# Nanotopography range of a filtered ripple: comments on a two-mode model

**The statement under comment.** A silicon wafer carries a long, straight grinding ripple of amplitude $A$ and wavelength $L$. Its height map passes a Gaussian high-pass filter with 50 percent cutoff $L_c$, and the range (highest minus lowest height) is read in a circular window of diameter $d$. The largest range over all window positions is

$$
P=2\left[1-2^{-(L_c/L)^2}\right]A\sin\frac{\pi d}{L}\quad (d\le L/2),
$$

$$
P=2\left[1-2^{-(L_c/L)^2}\right]A\quad (d\ge L/2).
$$

Both lines fit into one, with the window factor $W$:

$$
P=2AHW,\qquad H=1-2^{-(L_c/L)^2},\qquad W=\sin\!\left[\pi\min\!\left(\frac dL,\frac12\right)\right].
$$

The comments below derive this from a model with two basis functions.

**On "amplitude".** $A$ is the height of a crest above the mean plane, so the unfiltered ripple measures twice $A$ from valley to peak. Whoever inserts the peak-to-valley height for $A$ obtains twice the correct range.

**On "long".** The ripple is treated as an infinite sinusoid. The filter then meets no wafer edge, and every position of the window relative to the crests occurs. The filter acts on the whole map first and the window is laid on the result. No plane is fitted inside the window. Subtracting a constant there would change nothing, because a range is a difference of two heights.

## The model

**On the number of basis functions.** Put $k=2\pi/L$ and write the ripple as

$$
h(x)=a\cos kx+b\sin kx,\qquad A=\sqrt{a^2+b^2}.
$$

The pair $(a,b)$ is the complete description of the surface. Looking at the ripple from a point displaced by $s$ gives $h(x+s)$, and the addition theorems turn $(a,b)$ into $T(s)(a,b)^{\mathsf T}$ with

$$
T(s)=\begin{pmatrix}\cos ks&\sin ks\\-\sin ks&\cos ks\end{pmatrix}.
$$

One basis function would not do. A single real function that reproduces itself up to a factor under the displacement $s$ would be a real eigenvector of $T(s)$. The characteristic polynomial is $\lambda^2-2\lambda\cos ks+1$, with discriminant $-4\sin^2 ks$, so there is no real eigenvalue unless $ks$ is a multiple of $\pi$. Two modes are therefore the smallest real basis that holds the ripple at every window position.

**On the filter as a matrix.** The high-pass map is the original minus a Gaussian average. The average uses the weight

$$
g(t)=\frac1\beta\,e^{-\pi t^2/\beta^2},\qquad \int_{-\infty}^{\infty}g(t)\,dt=1,
$$

and replaces $h(x)$ by $\int g(t)\,h(x-t)\,dt$. In the two-mode basis this is the matrix $\int g(t)\,T(-t)\,dt$. Its off-diagonal elements contain $\int g(t)\sin kt\,dt$, which vanishes because $g$ is even. Its diagonal elements are both

$$
G(k)=\int_{-\infty}^{\infty}g(t)\cos kt\,dt .
$$

The average is thus $G$ times the unit matrix, and the high-pass filter is $(1-G)$ times the unit matrix. Crests stay where they were, and the amplitude becomes $(1-G)A$.

**On the power of two.** Differentiate $G$ with respect to $k$, use $t\,g(t)=-(\beta^2/2\pi)\,g'(t)$, and integrate by parts:

$$
\frac{dG}{dk}=-\int t\,g\sin kt\,dt=\frac{\beta^2}{2\pi}\int g'\sin kt\,dt=-\frac{\beta^2k}{2\pi}\,G .
$$

With $G(0)=1$ the solution is

$$
G=e^{-\beta^2k^2/4\pi}=e^{-\pi\beta^2/L^2}.
$$

The 50 percent cutoff means $G=1/2$ at $L=L_c$. This fixes $\pi\beta^2=L_c^2\ln2$, or $\beta=L_c\sqrt{\ln2/\pi}$, and then

$$
G=e^{-(L_c/L)^2\ln 2}=2^{-(L_c/L)^2},\qquad H=1-G .
$$

At the cutoff the average and the remainder both carry half of the amplitude, so the same $L_c$ serves the low-pass and the high-pass filter. The percentage refers to amplitude. The squared amplitude at the cutoff is one quarter of its original value.

**On filtering a map instead of a line.** A wafer map has two coordinates, and the corresponding weight is $g(t)\,g(u)$, which depends on $t^2+u^2$ alone. The axes can therefore be turned until $x$ points across the ripple. The height does not depend on the other coordinate, whose integral gives 1. The factor $H$ is the same for a line scan across the ripple and for a map, whatever the direction of the ripple on the wafer.

**On the difference of two heights.** The height difference between two points a distance $s$ apart along $x$ is $h(x+s)-h(x)$. In the model it is produced by $D(s)=T(s)-1$, and

$$
D^{\mathsf T}D=2(1-\cos ks)\,\mathbf 1=4\sin^2\!\frac{ks}{2}\;\mathbf 1 .
$$

The difference is thus itself a ripple of wavelength $L$, and its amplitude is $2|\sin(\pi s/L)|$ times that of $h$. For the filtered surface, the largest height difference at separation $s$ is

$$
\Delta(s)=2AH\left|\sin\frac{\pi s}{L}\right| .
$$

This is the step where the sine enters. It is the length of a chord: $(a,b)$ is a vector of length $A$, the displacement turns it through the angle $ks$, and the chord between its old and new tips has length $2|\sin(ks/2)|A$.

**On the circle.** The points of a closed disc of diameter $d$ have $x$ coordinates that fill an interval of length $d$. The two points of the range can therefore have any separation $0\le s\le d$ along $x$, and

$$
P=\max_{0\le s\le d}\Delta(s).
$$

For $d\le L/2$ the sine rises over the whole interval, so the maximum lies at $s=d$. For $d\ge L/2$ the separation $s=L/2$ is available and gives the value 1. This completes the derivation.

**On a square window.** The disc has the same extent $d$ in every direction. A square of side $d$ whose edge makes the angle $\varphi$ with the $x$ axis has the extent $d(|\cos\varphi|+|\sin\varphi|)$, which follows from projecting its corners. In the formula for $P$, $d$ is then replaced by that extent. For $d<L/2$ the largest range therefore depends on how the ripple runs.

**On continuing the sine.** Beyond $d=L/2$ the expression $\sin(\pi d/L)$ falls, while the range cannot: a larger disc with the same centre contains all points of the smaller one. The sine has zero slope at $d=L/2$, so the two branches join with equal value and equal slope.

## The numbers

**On the 5 mm ripple.** Take $L=5$ mm and $d=2$ mm, with an assumed amplitude $A=10$ nm and an assumed cutoff $L_c=20$ mm. The ranges that follow belong to this model ripple. No material constant of silicon enters, since the result is pure geometry of the height map.

The ratio $d/L=0.400$ lies below 1/2, so the sine branch applies:

- filter factor $H=0.999985$,
- window factor $W=0.951$,
- largest range $P=19.0$ nm, against twice the amplitude, $20$ nm, for the unfiltered ripple over a full wavelength.

The share removed by the filter, $G=1.53 \times 10^{-5}$, is smaller than the share $1-W=0.0489$ withheld by the window. In this example the window accounts for most of the gap between $P$ and twice the amplitude.

With a square window of the same side, turned so that its diagonal lies across the ripple, the extent is the length of the diagonal, $2.83$ mm. This exceeds half the wavelength, $2.50$ mm, so the window factor becomes 1 and the largest range rises to $20.0$ nm.

**On the word "maximum".** A single window need not show $P$. Let $\theta$ be the phase distance from the window centre to the nearest crest or valley, $0\le\theta\le\pi/2$, and let $\gamma=\pi d/L\le\pi/2$ be half the phase width of the window. A valley becomes a crest on changing the sign of the height, which leaves the range unchanged. It is therefore enough to treat a crest at phase zero.

If $\theta\ge\gamma$, the window has no extremum in its interior, and its range is the difference of the heights at its two ends:

$$
r(\theta)=AH\left[\cos(\theta-\gamma)-\cos(\theta+\gamma)\right]=2AH\sin\theta\sin\gamma .
$$

If $\theta\le\gamma$, the crest lies inside, and the lowest point is the end farther from it:

$$
r(\theta)=AH\left[1-\cos(\theta+\gamma)\right].
$$

The two expressions agree at $\theta=\gamma$, and both increase with $\theta$. The smallest range, $AH(1-\cos\gamma)$, belongs to a window centred on a crest or a valley. The largest, $2AH\sin\gamma=P$, belongs to a window centred on a zero crossing, where the slope of the ripple is steepest. Averaging over uniformly distributed positions gives

$$
\bar r=\frac2\pi\int_0^{\pi/2}r(\theta)\,d\theta=\frac{2AH}{\pi}\left(\gamma+\sin\gamma\right).
$$

For the model ripple the smallest range is $6.91$ nm, the mean is $14.1$ nm and the largest is $19.0$ nm. A map of window ranges therefore varies across a perfectly regular ripple, and the formula for $P$ describes its highest value.

**On reading the formula backwards.** If the largest range in the 2 mm window may not exceed a given limit of $15$ nm, the amplitude of a 5 mm ripple may not exceed

$$
A_{\max}=\frac{P_{\max}}{2HW},
$$

which is $7.89$ nm. The corresponding peak-to-valley height before filtering is $15.8$ nm. It is larger than the limit, because the window does not span half a wavelength and the filter removes a further part.

## Comparison with the general statement

**On what the model leaves out.** For one sinusoidal ripple it leaves out nothing. Displacement and filter both map the two-mode space into itself, so adding further wavelengths to the basis would not change $P$. The parameters $A$, $L$, $L_c$ and $d$ stayed free throughout, and the result of the model is the general statement. The table keeps the assumed $A$ and $L_c$ and the same window, and varies the wavelength.

| $L$ (mm) | removed share $G$ | window factor $W$ | $P$ (nm) |
|---|---|---|---|
| 3 | 4.18 × 10⁻¹⁴ | 1 | 20 |
| 5 | 1.53 × 10⁻⁵ | 0.951 | 19.0 |
| 10 | 0.0625 | 0.588 | 11.0 |
| 20 | 0.500 | 0.309 | 3.09 |
| 40 | 0.841 | 0.156 | 0.498 |

The first row lies on the second branch, since $d$ exceeds $L/2$. The sine continued into this region would give $17.3$ nm, below the correct value. The row with $L=L_c$ shows the cutoff at work: half of the amplitude is removed, and the window factor reduces the range further.

**On long wavelengths.** Filter and window both suppress a long ripple, and their effects multiply. For $L\to\infty$ at fixed $L_c$ and $d$, the first terms of the two expansions are $H\to(L_c/L)^2\ln2$ and $W\to\pi d/L$, so

$$
P\to\frac{2\pi A\,d\,L_c^2\ln2}{L^3}.
$$

In this limit, doubling the wavelength divides the range by 8. Two of the three powers of $L$ come from the filter and one from the window. Because $1-e^{-z}<z$ and $\sin z<z$ for $z>0$, the right-hand side is also an upper bound at every finite wavelength. At $L=40$ mm it gives $0.544$ nm, against $0.498$ nm from the full formula.

The full formula lies below its long-wavelength limit at every wavelength in the figure, which shows both for $A=10$ nm, $L_c=20$ mm and $d=2$ mm. The two curves draw together beyond the cutoff. Towards short wavelengths the limit keeps rising steeply, while the full range levels off at twice the amplitude.

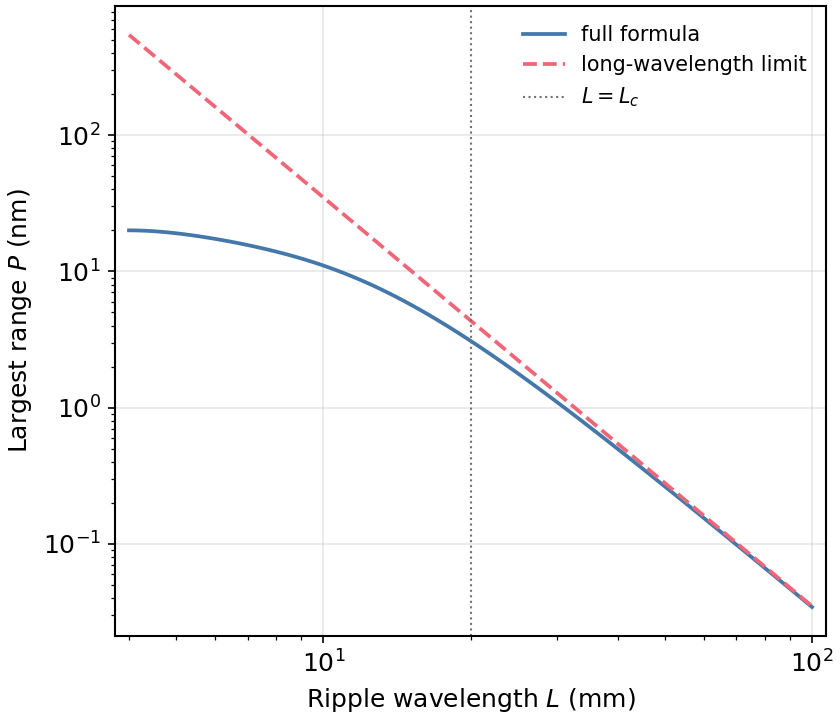

**On two ripples at once.** Let two parallel ripples with different wavelengths $L_1$ and $L_2$ lie on the same wafer. The basis then has four functions, two for each wavelength, and the filter multiplies each pair by its own $H$. Any height difference in the window is the sum of the two separate differences, so

$$
P\le P_1+P_2 .
$$

Equality holds if $d\le L_1/2$ and $d\le L_2/2$ and the two ripples cross zero upwards at a common point. A window centred there has both largest differences between the same two ends.

For ripples of 5 mm and 10 mm, each with the assumed amplitude of $10$ nm, the sum is $30.0$ nm. The two-mode result thus carries over to such a surface as a bound, which is reached when the phases match.